Minimum solder layer that survives the heating ramp

Student: I have a solder layer between two metal faces, and I heat it toward its melting point. Compound grows at both faces while the solder is still solid. How thin may the layer be if some solder is to be left when melting starts?

Lecturer: Call the starting thickness h, the compound thickness at each face x, and the melting temperature Tm. Here Tm means the temperature at which solder touching the compound starts to melt. At a constant temperature T the compound obeys x² = k t, with k = k0 exp(−Q/(R T)). T is absolute, R is the gas constant and Q is the activation energy per mole. Growth of the compound by a thickness dx uses up a solder thickness φ dx. For a steady heating rate r and Q ≫ R Tm the claim is

h_min = 2 φ √( k(Tm) R Tm² / (Q r) ).

The factor 2 counts the two faces. The convention matters: a rate constant κ defined by x² = 2κt must be entered as k = 2κ.

Student: I want numbers before I believe it. Take indium between silver faces at 1 K/s.

Lecturer: I will keep that layout but treat a model couple, so the numbers belong to the model. Heating starts at 300 K with no compound. The assumed parameters are Tm = 430 K, Q = 60 kJ/mol, k(Tm) = 10⁻¹⁴ m²/s and φ = 0.8. The model has one compound, flat interfaces, and faces thick enough not to run out of metal. Compound and metal remain solid at Tm.

Student: Then I don't need your formula. The ramp lasts 130 s, so I put that time and k(Tm) into x² = k t and get a limit of 1820 nm.

Lecturer: That gives the whole ramp the growth rate of its hottest moment. Since k rises with temperature, your value is too large. The ramp must be replaced by a shorter equivalent time at Tm. The formula says that this time is

θ = R Tm² / (Q r),

which is 25.6 s in the model. The limit then becomes 810 nm. We can reach θ in two ways.

FIRST ROUTE: ADD UP THE GROWTH AND BOUND THE INTEGRAL

Student: Start with the growth law. The formula x² = k t contains a constant k, and yours changes.

Lecturer: So I take its rate form as a premise:

d(x²)/dt = k(T(t)).

At constant temperature, with x = 0 at the start, it returns x² = k t. During the ramp dT = r dt, so

x²(Tm) = (1/r) ∫ k(T) dT, from T0 to Tm.

Student: And now you pull k(Tm) out of the integral, which is what you just told me not to do.

Lecturer: No. I look for a function whose derivative is nearly k. Try

G(T) = (R T²/Q) k(T).

The Arrhenius law gives dk/dT = k Q/(R T²). The product rule then gives

dG/dT = (2 R T/Q) k + (R T²/Q) · k Q/(R T²) = k (1 + 2 R T/Q).

Integrating both sides from T0 to Tm yields

∫ k (1 + 2 R T/Q) dT = G(Tm) − G(T0).

Student: The bracket isn't 1. You can't drop the second term because it annoys you.

Lecturer: I can bound it. Write ε = R Tm/Q. For every T on the ramp the bracket lies between 1 and 1 + 2ε. Therefore

[G(Tm) − G(T0)]/(1 + 2ε) < ∫ k dT < G(Tm) − G(T0).

Student: G(T0) is still there.

Lecturer: Compare it with G(Tm):

G(T0)/G(Tm) = (T0/Tm)² exp( −(Tm/T0 − 1)/ε ).

Hold T0/Tm fixed below 1 and let ε go to zero. The exponent goes to minus infinity, so the ratio goes to zero. The factor 1 + 2ε goes to 1. Both bounds close on G(Tm), and to leading order in ε

∫ k dT = k(Tm) R Tm²/Q.

Dividing by r gives x²(Tm) = k(Tm) R Tm²/(Q r) = k(Tm) θ. Each face has consumed φ x of solder, and the two faces together have consumed 2 φ x. Setting this equal to h gives

h_min = 2 φ √( k(Tm) R Tm²/(Q r) ).

Student: In your model ε is 0.0596. That isn't zero.

Lecturer: Then we evaluate the integral numerically, with the same parameters. It gives a limit of 767 nm, against 810 nm from the formula. The formula is high by 5.5 percent. The direction of the difference follows from the upper bound: the integral is smaller than G(Tm), so the formula overstates the consumption.

Student: So a layer a little thinner than h_min can still melt?

Lecturer: In this model, yes. A layer of 790 nm lies between the two limits. It is below the formula's value, yet some solder remains at Tm. A layer of 600 nm lies below both limits and is gone before Tm. A layer of 1500 nm lies above both, and 733 nm of it reaches the melting temperature.

The solder consumed at both faces, as long as the layer lasts, is plotted against the temperature reached on the ramp, from the numerical integral and from the leading term taken at that temperature. The ramp starts at 300 K with r = 1 K/s, and the model keeps Tm = 430 K, Q = 60 kJ/mol, k(Tm) = 10⁻¹⁴ m²/s and φ = 0.8. The integral's curve crosses the 600 nm line before Tm but ends below the 790 nm line, while the leading term ends above both.

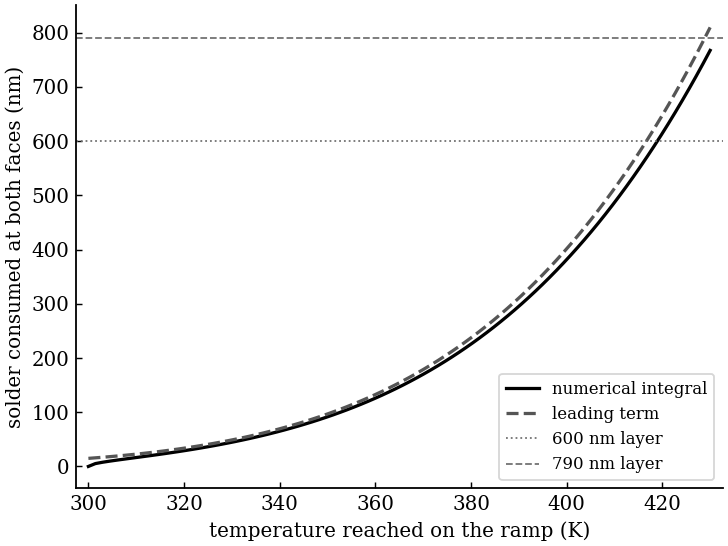

Student: Then the formula is a safe minimum rather than a sharp border.

Lecturer: Under the premises of this route, yes. A layer at least as thick as h_min keeps some solder. The border itself is 2 φ √(∫ k dT / r), and h_min is its leading term for small ε.

SECOND ROUTE: SOLVE THE DIFFUSION PROBLEM ON THE RAMP

Student: My main objection is still open. You took a law found at constant temperature and let k follow the thermometer. The compound contains a concentration profile, and the profile was built at earlier, colder temperatures. Why should the growth rate depend on the present temperature and thickness alone?

Lecturer: The first route cannot answer that, because it takes the rate law as a premise. So we drop the rate law and solve for the profile.

Let metal atoms move on interstitial sites through a rigid compound lattice. Measure y from the metal face of the compound, so that the solder face is at y = x(t). Let c be the concentration of mobile metal above its value at the solder face. Then

∂c/∂t = D ∂²c/∂y², with c = c0 at y = 0 and c = 0 at y = x.

Let N be the number of metal atoms needed to form a unit volume of compound at the solder face. The arriving flux builds that compound:

N dx/dt = −D ∂c/∂y at y = x.

I assume that c0/N does not change with temperature, and that D is uniform in the layer.

Student: At constant temperature this had better return x² = k t.

Lecturer: Let the profile keep its shape while the layer grows: c = c0 f(η), with η = y/x. At fixed y the chain rule gives

∂c/∂t = −c0 η f′ (dx/dt)/x, and ∂²c/∂y² = c0 f″/x².

Inserting both and multiplying by x²/c0 gives

−(x dx/dt) η f′ = D f″.

For x² = k t we have x dx/dt = k/2. With p = k/(2D) the problem becomes

f″ + p η f′ = 0, f(0) = 1, f(1) = 0, p = −(c0/N) f′(1).

The last equation is the flux condition at the solder face.

Student: Two boundary values and one more condition, for a second-order equation. Who says there is a solution?

Lecturer: The number p is the extra unknown. The equation gives f′ = −A exp(−p η²/2), and the two boundary values require

A = 1 / ∫ exp(−p u²/2) du, from 0 to 1.

The flux condition then reads

p ∫ exp( p (1 − u²)/2 ) du = c0/N, from 0 to 1.

The left side rises steadily from zero without bound as p grows. So each positive c0/N fixes one p. That confirms the parabolic law at constant temperature, with k = 2 p D. Since p does not depend on temperature, D and k have the same activation energy Q.

Student: Fine. Now heat it.

Lecturer: Count time from the arrival at Tm: s = t − t_m, so s is negative during the ramp and T = Tm + r s. Write s = −u θ. Because r θ = ε Tm, the temperature is T = Tm (1 − ε u), and

D/D(Tm) = exp( (1/ε) [1 − 1/(1 − ε u)] ) = exp( −u/(1 − ε u) ).

For fixed u and ε → 0 this tends to exp(−u). So to leading order

D = D(Tm) exp(s/θ).

Student: For fixed u, you say. Far back in the ramp u is large, and the replacement is wrong there.

Lecturer: Far back, the true D is smaller than the replacement, because u/(1 − ε u) is larger than u. Now divide the diffusion equation and the flux condition by D. They then contain D dt in place of dt, so D acts as the speed of a clock, and the layer depends on the total clock reading. In the replacement, the time before s = −U θ contributes a fraction exp(−U) of that total. The true ramp contributes less from that period. First let ε go to zero at fixed U, then let U grow: the error from the early ramp vanishes.

Student: Then solve the ramp problem itself.

Lecturer: With D growing exponentially, try a layer that also grows exponentially:

x = X exp(s/(2θ)), c = c0 f(η), η = y/x.

It starts from zero thickness in the distant past. Differentiation gives

x dx/ds = (X²/(2θ)) exp(s/θ).

Insert this and D into −(x dx/ds) η f′ = D f″. The factor exp(s/θ) cancels, and what remains is

f″ + p′ η f′ = 0, with p′ = X²/(2 θ D(Tm)).

The boundary values are again f(0) = 1 and f(1) = 0. The flux condition becomes p′ = −(c0/N) f′(1).

Student: That is the constant-temperature problem with a prime on p.

Lecturer: Yes, and that problem has one solution for a given c0/N. Hence p′ = p:

X²/(2 θ D(Tm)) = k(Tm)/(2 D(Tm)).

So X² = k(Tm) θ. At s = 0 the compound has the thickness X at each face, and two faces use up

h_min = 2 φ X = 2 φ √( k(Tm) R Tm²/(Q r) ).

Student: And the memory I worried about?

Lecturer: The profile keeps the same shape f(η) at constant temperature and on the ramp. Heating changes how fast the shape stretches, but not the shape. Therefore x dx/dt = p D = k/2 at each moment, which is the rate law of the first route. Here it is a result, under the stated conditions on c0/N and D.

Student: Suppose c0/N did change with temperature.

Lecturer: Then the flux condition would ask for a different p at each temperature. A fixed shape could not satisfy it, and this proof would stop there.

USING THE RESULT

Student: Suppose I am stuck with the 600 nm layer. Can I save it by heating faster?

Lecturer: Solve the formula for the rate:

r = 4 φ² k(Tm) R Tm² / (Q h²).

For your layer the model gives 1.82 K/s. The formula overstates the consumption, so some solder remains at that rate.

Student: And if I want to halve the minimum thickness?

Lecturer: h_min varies as 1/√r, so the rate must be four times as large. Halving φ would also halve h_min, whereas halving k(Tm) would divide it by √2.

Student: Which part of the ramp does the damage?

Lecturer: Use the exponential layer of the second route. At s = −θ, x² is 1/e of its final value. The last interval θ therefore supplies the fraction 1 − 1/e of x². In the model that interval covers the last 25.6 K before melting. A faster passage through that interval saves more solder than an equally long time saved at the start of the ramp, because k is larger there.

WHAT EACH ROUTE ASSUMES

Student: Now separate the premises. What do both routes need?

Lecturer: Both need a steady heating rate, one Arrhenius law up to Tm, no compound at the start, and Q ≫ R Tm for the closed formula. Both need flat interfaces, two equal faces, a constant φ, and enough metal at each face. Solder is lost to the compound alone. The statement about melting also needs the compound and the metal to stay solid at Tm. Under these premises the solder left over is a sheet of uniform thickness. If none is left, nothing melts at Tm.

Student: What does the first route add?

Lecturer: It assumes the rate law d(x²)/dt = k(T) while the temperature changes. It asks nothing about the mechanism inside the compound, apart from that law. In return it gives bounds at finite ε, and these show that h_min errs on the thick side.

Student: And the second?

Lecturer: It assumes a mechanism: metal diffuses through a rigid compound lattice, D is uniform in the layer, both boundary concentrations hold at their faces, and c0/N is independent of temperature. New compound forms at the solder face as fast as metal arrives. It does not assume the rate law on the ramp, but derives it. Its closed solution uses the exponential form of D, so it gives the leading term in ε without the finite-ε bounds.

Student: So the first route trusts the growth law and controls the integral, and the second trusts the diffusion model and earns the growth law.

Lecturer: And both give x² = k(Tm) θ at each face, hence h_min = 2 φ √(k(Tm) θ) with θ = R Tm²/(Q r).